# When the nuclei are not classical: the half-plateau theorem for a tethered ruthenium couple

**Student:** A Ru(III) ammine group sits on a thiol-covered gold electrode. Why should its reduction rate constant reach exactly half its plateau when the driving energy equals the reorganisation energy $\lambda$?

**Lecturer:** Let $a=-e(E_{\rm el}-E^{\circ\prime})$ be the driving energy for reduction, with $e>0$. Count metal levels from the Fermi level. Let $E$ be the level energy at which transfer conserves energy when $a=0$. It fluctuates with the nuclei, with mean $\lambda$. Driving moves the resonant level to $E-a$, and transfer needs that level filled. For nonadiabatic transfer from an unbounded band with constant density of states $\rho$ and coupling $V$, the golden rule gives

$$k(a)=K\,\langle f(E-a)\rangle,\qquad K=\frac{2\pi}{\hbar}\rho|V|^2,\qquad f(x)=\frac{1}{e^{x/k_BT}+1}.$$

As $a\to\infty$, $f\to1$ and $k\to K$, the plateau. At $a=\lambda$, write $X=E-\lambda$:

$$\frac{k(\lambda)}{K}=\frac12-\frac12\left\langle\tanh\frac{X}{2k_BT}\right\rangle .$$

Classical nuclei with linear response make $X$ Gaussian with variance $2\lambda k_BT$. The tanh is odd and the Gaussian even, so the average vanishes at every temperature.

**Student:** Then the theorem needs a symmetric distribution. What if a metal–ligand vibration is quantised?

**Lecturer:** That is the assumption to drop. Keep a classical solvent with reorganisation energy $\lambda_s$. Add one independent harmonic mode with quantum $\hbar\omega$, the same frequency in both oxidation states and a shifted equilibrium position. Its reorganisation energy is $\lambda_v=S\hbar\omega$, so $\lambda=\lambda_s+\lambda_v$.

By the thermal Huang–Rhys line shape, the net number of quanta gained is the difference of two independent Poisson variables with means $S(n+1)$ and $Sn$, where $n=1/(e^{\hbar\omega/k_BT}-1)$. Every cumulant of a Poisson variable equals its mean. Hence the variance and third cumulant of $X$ are

$$\sigma^2=2\lambda_sk_BT+\lambda_v\hbar\omega(2n+1),\qquad \kappa_3=\lambda_v(\hbar\omega)^2 .$$

**Student:** But the mean is still $\lambda$. Why doesn't that save the half?

**Lecturer:** Because the tanh average involves the shape as well as the mean. Use

$$f(x)=\frac12-\int_0^\infty\frac{\sin(xt/k_BT)}{\sinh\pi t}\,dt .$$

With $b=\hbar\omega/k_BT$, averaging the sine over solvent and mode gives

$$\frac{k(\lambda)}K=\frac12+\int_0^\infty e^{-\lambda_st^2/k_BT-S(2n+1)(1-\cos bt)}\,\frac{\sin[S(bt-\sin bt)]}{\sinh\pi t}\,dt .$$

Now keep the variance in the exponent and the third cumulant to first order:

$$\delta=\frac{\kappa_3}{6(k_BT)^3}\int_0^\infty\frac{t^3e^{-\sigma^2t^2/2(k_BT)^2}}{\sinh\pi t}\,dt,\qquad \frac{k(\lambda)}K\simeq\frac12+\delta .$$

**Student:** So the rate is above half. Can I see the size without doing the integral?

**Lecturer:** Since $\sinh\pi t\ge\pi t$, the remaining Gaussian integral gives a ceiling:

$$\delta\le\frac{\kappa_3}{6\sqrt{2\pi}\,\sigma^3}.$$

The sign follows from $\kappa_3>0$. The classical limit $\hbar\omega\to0$ at fixed $\lambda_v$ sends $\kappa_3$ to zero and restores $\sigma^2=2\lambda k_BT$.

**Student:** Put numbers on the ruthenium group, then.

**Lecturer:** We need a model of it. At 298 K, take assumed values $\lambda_s=$ 0.7 eV, $\lambda_v=$ 0.1 eV and $\hbar\omega=$ 60 meV. The results belong to this model.

| Quantity | Value |
|---|---|
| width $\sigma$ | 208 meV |
| ceiling on $\delta$ | 0.266 % of $K$ |
| first correction $\delta$ | 0.248 % of $K$ |
| $k(\lambda)/K$, unexpanded integral | 0.50247 |

The expanded and unexpanded corrections differ by less than a twentieth of $\delta$.

**Student:** I would read $\lambda$ from the half-plateau point. What does this do to my reading?

**Lecturer:** Half the plateau now comes at $a=\lambda-\Delta$. To first order, divide $\delta$ by the slope of $k/K$ at $a=\lambda$:

$$\Delta=\frac{\delta}{s},\qquad s=\frac1{k_BT}\int_0^\infty\frac{t\,e^{-\sigma^2t^2/2(k_BT)^2}}{\sinh\pi t}\,dt .$$

Here $\Delta=$ 1.32 meV. Your reading of $\lambda$ is low by that amount, which is 0.17 % of $\lambda$.

**Student:** And "at every temperature"?

**Lecturer:** That survives for the symmetric distribution. With the quantised mode, $\kappa_3$ does not depend on temperature, while $\sigma$ shrinks on cooling at fixed $\lambda_s$, $\lambda_v$ and $\omega$. The ceiling on $\delta$ therefore rises as the electrode is cooled.

$k(\lambda)/K$ from the unexpanded integral is plotted against $\hbar\omega$ at 100 K, 200 K and 298 K, with $\lambda_s=$ 0.7 eV and $\lambda_v=$ 0.1 eV held fixed. All three curves leave the classical half as the quantum grows, and the colder the electrode, the higher the curve climbs.

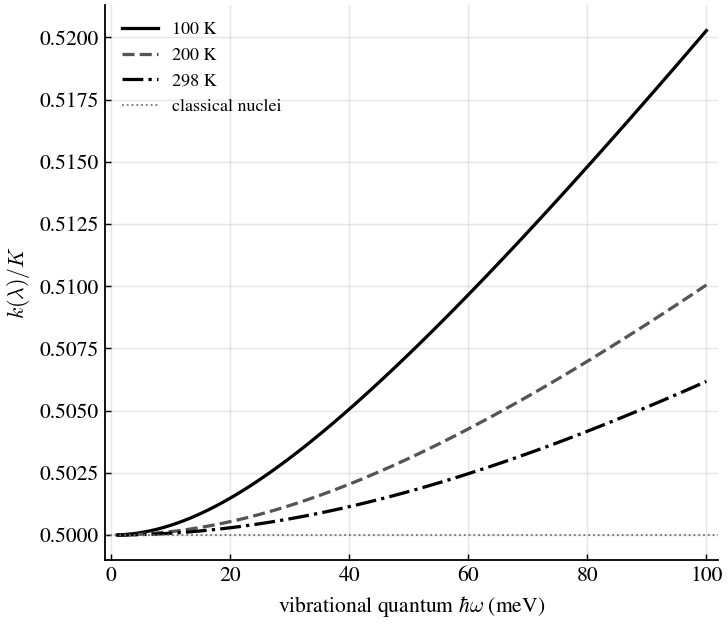

